# Same-side runs on a plating-thickness chart: margin comments

**The statement.** Each plotted copper plating thickness falls above the centre line with probability $p$ and below it with probability $q=1-p$, independently of the other points, with $0<p<1$. Let $T$ be the number of the point that first completes $k$ successive points on one side. Then $\mathrm{ARL}=E[T]$ obeys

$$\frac{1}{\mathrm{ARL}}=\frac{q\,p^k}{1-p^k}+\frac{p\,q^k}{1-q^k},\qquad \mathrm{ARL}=2^k-1\ \text{ for } p=\tfrac12 .$$

**On "mean time".** Time is counted in plotted points. The count starts with an empty chart and includes the point that gives the signal, so $T\ge k$.

**On "no shift".** The value $p=\tfrac12$ requires the centre line to be the median of the thickness distribution, with zero probability of a point exactly on the line. Under these premises the rule of 9 has $\mathrm{ARL}=2^{9}-1=$ 511 points.

## First derivation: equations for the current run

**What must be remembered.** Before a signal, the future depends on the past through the side of the last point and the length of the current run. Let $A_i$ be the mean number of further points when the current run has $i$ points above, and $B_i$ the same for $i$ points below. A signal ends the count, so $A_k=B_k=0$.

**Why these means are finite.** Cut the future points into blocks of $k$. Each block lies wholly on one side with probability $r=p^k+q^k>0$, independently of the other blocks. The signal comes no later than the end of the first such block, whose mean position is $k/r$. Hence every $A_i$ and $B_i$ is at most $k/r$, and the equations below may be solved by ordinary subtraction.

**One step ahead.** From a run of $i<k$ points above, the next point either lengthens the run or starts a run of one below:

$$A_i=1+pA_{i+1}+qB_1,\qquad i=1,\dots,k-1 .$$

The term $1+qB_1$ is the same for every $i$. Repeated substitution down to $A_k=0$ gives

$$A_1=(1+qB_1)\,(1+p+\dots+p^{k-2}).$$

Exchanging the sides gives

$$B_1=(1+pA_1)\,(1+q+\dots+q^{k-2}).$$

For $k=1$ both sums are empty and equal zero.

**Two unknowns remain.** Put $u=1+pA_1$, $v=1+qB_1$ and

$$a=1+p+\dots+p^{k-1}=\frac{1-p^k}{q},\qquad b=1+q+\dots+q^{k-1}=\frac{1-q^k}{p}.$$

Multiplying the sum in $A_1$ by $p$ turns it into $a-1$, and multiplying the sum in $B_1$ by $q$ turns it into $b-1$. Therefore

$$u=1+(a-1)v,\qquad v=1+(b-1)u .$$

Substituting each equation into the other yields

$$u=\frac{a}{D},\qquad v=\frac{b}{D},\qquad D=1-(a-1)(b-1)=a+b-ab .$$

**Why the division is allowed.** From the closed forms, $a-1=p(1-p^{k-1})/q$ and $b-1=q(1-q^{k-1})/p$. Their product is $(1-p^{k-1})(1-q^{k-1})$, which is less than 1. Hence $D>0$.

**The first point.** An empty chart has no run to continue. Its first point starts a run of one on either side, so

$$\mathrm{ARL}=1+pA_1+qB_1=u+v-1=\frac{a+b-D}{D}=\frac{ab}{a+b-ab}.$$

This also holds for $k=1$, where $A_1=B_1=0$ and $a=b=1$. Taking the reciprocal,

$$\frac1{\mathrm{ARL}}=\frac1a+\frac1b-1 .$$

**Where the $-1$ goes.** Write $1=q+p$ and give one part to each fraction:

$$\frac1a-q=\frac{q}{1-p^k}-q=\frac{q\,p^k}{1-p^k},\qquad
\frac1b-p=\frac{p\,q^k}{1-q^k}.$$

Their sum is the stated result.

## Second derivation: two fair games

**The game on "above".** Before each point a new player stakes one unit on "above". A win multiplies the player's capital by $1/p$, and the whole capital is staked again on the next point. A loss leaves nothing. Let $X_n$ be the total capital of these players after $n$ points, with $X_0=0$. Then

$$X_{n+1}=\begin{cases}(X_n+1)/p,&\text{next point above},\\0,&\text{next point below}.\end{cases}$$

Given the past, the mean of $X_{n+1}$ is $p\,(X_n+1)/p=X_n+1$. Thus $X_n-n$ is a martingale that starts from zero.

**Capital held during a run.** After $i$ successive points above, the surviving players hold $p^{-1}+p^{-2}+\dots+p^{-i}$. Up to the signal this is at most

$$\alpha=\sum_{j=1}^{k}p^{-j}=\frac{1-p^k}{q\,p^k}.$$

**Stopping the game at $T$.** Let $T_n=\min(T,n)$. This time is bounded, so the martingale property gives

$$E[T_n]=E[X_{T_n}]\le\alpha .$$

As $n$ grows, $T_n$ increases to $T$. Monotone convergence gives $E[T]\le\alpha$, so $T$ is finite with probability one. Then $X_{T_n}$ tends to $X_T$ while staying between 0 and $\alpha$, and bounded convergence gives $E[T]=E[X_T]$.

**The final capital has two values.** If the signal comes from a run above, $X_T=\alpha$. If it comes from a run below, the last point has wiped out every player and $X_T=0$. With $P_+$ the probability that the signal comes from above,

$$\mathrm{ARL}=\alpha P_+ .$$

**The game on "below".** A second set of players bets on "below" at the factor $1/q$. The same argument, with the sides exchanged, gives

$$\mathrm{ARL}=\beta P_-,\qquad \beta=\frac{1-q^k}{p\,q^k}.$$

**Closing the argument.** Since $T$ is finite with probability one, $P_++P_-=1$. Therefore

$$\mathrm{ARL}\left(\frac1\alpha+\frac1\beta\right)=1,$$

which is the stated result. For $p=\tfrac12$, $\alpha=\beta=2^{k+1}-2$, and $\mathrm{ARL}=\alpha/2=2^k-1$.

## Comments on reading the formula

**Why reciprocals add.** If runs below are ignored, the first game stops with capital $\alpha$ every time. Hence $\alpha$ is the mean wait for $k$ successive points above, and $\beta$ is the mean wait for $k$ below. For the rule of 9 with $p=\tfrac12$, each one-sided wait has mean 1022 points. The addition of reciprocals follows from $P_++P_-=1$; it does not require the two one-sided waits to be independent.

The plot below shows $\mathrm{ARL}$ and the one-sided mean waits $\alpha$ and $\beta$ against $p$ for the rule of 9. $\mathrm{ARL}$ is largest at $p=\tfrac12$, where the two one-sided waits are equal and it is half of each. Away from the middle it falls and approaches the shorter one-sided wait.

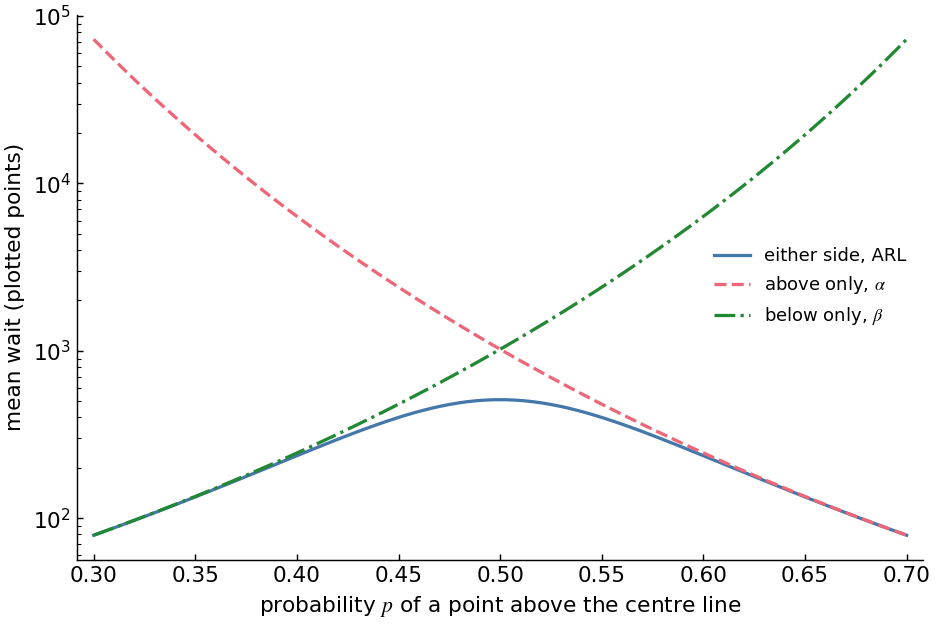

**What $1/\mathrm{ARL}$ counts.** If the run count is cleared after each signal, the waits between signals are independent copies of $T$. By the renewal theorem the long-run number of signals per point is $1/\mathrm{ARL}$. If the count is not cleared and every point ending $k$ same-side points is marked, the long-run fraction of marked points is $p^k+q^k$. For the rule of 9 with $p=\tfrac12$ this is one mark per 256 points on average, against one signal per 511 points with clearing.

**An unchanged mean is not enough.** Take a model thickness with a lognormal distribution, an assumed standard deviation $s=$ 0.1 of its logarithm, and the centre line at its mean. The mean exceeds the median by the factor $e^{s^2/2}$, so

$$p=\tfrac12\,\mathrm{erfc}\!\left(\frac{s}{2\sqrt2}\right)=0.480.$$

The rule of 9 then has $\mathrm{ARL}=$ 490 points, less than with the line at the median, although the mean has not shifted. The fraction of signals that come from above is $P_+=\mathrm{ARL}/\alpha=$ 0.345.

**The end of the range.** As $p\to1$, the first term of the formula tends to $1/k$ and the second to zero. The mean wait tends to $k$, as it must when every point lies above the line.

## What each route assumes

**Common premises.** Both routes take independent points, a constant $p$ with $0<p<1$, no points on the line, and an empty run count at the start. Neither uses a normal distribution or a value of the thickness variance.

**The run equations.** This route assumes that side and run length suffice to describe the past, which follows from independence and constant $p$. It also needs finite mean waits, which the block argument supplies.

**The fair games.** This route assumes that, given the whole past, the next point is above with probability $p$. It uses the martingale property at bounded stopping times and the two convergence theorems. The finite mean wait comes out of the argument itself, so the block bound is not needed.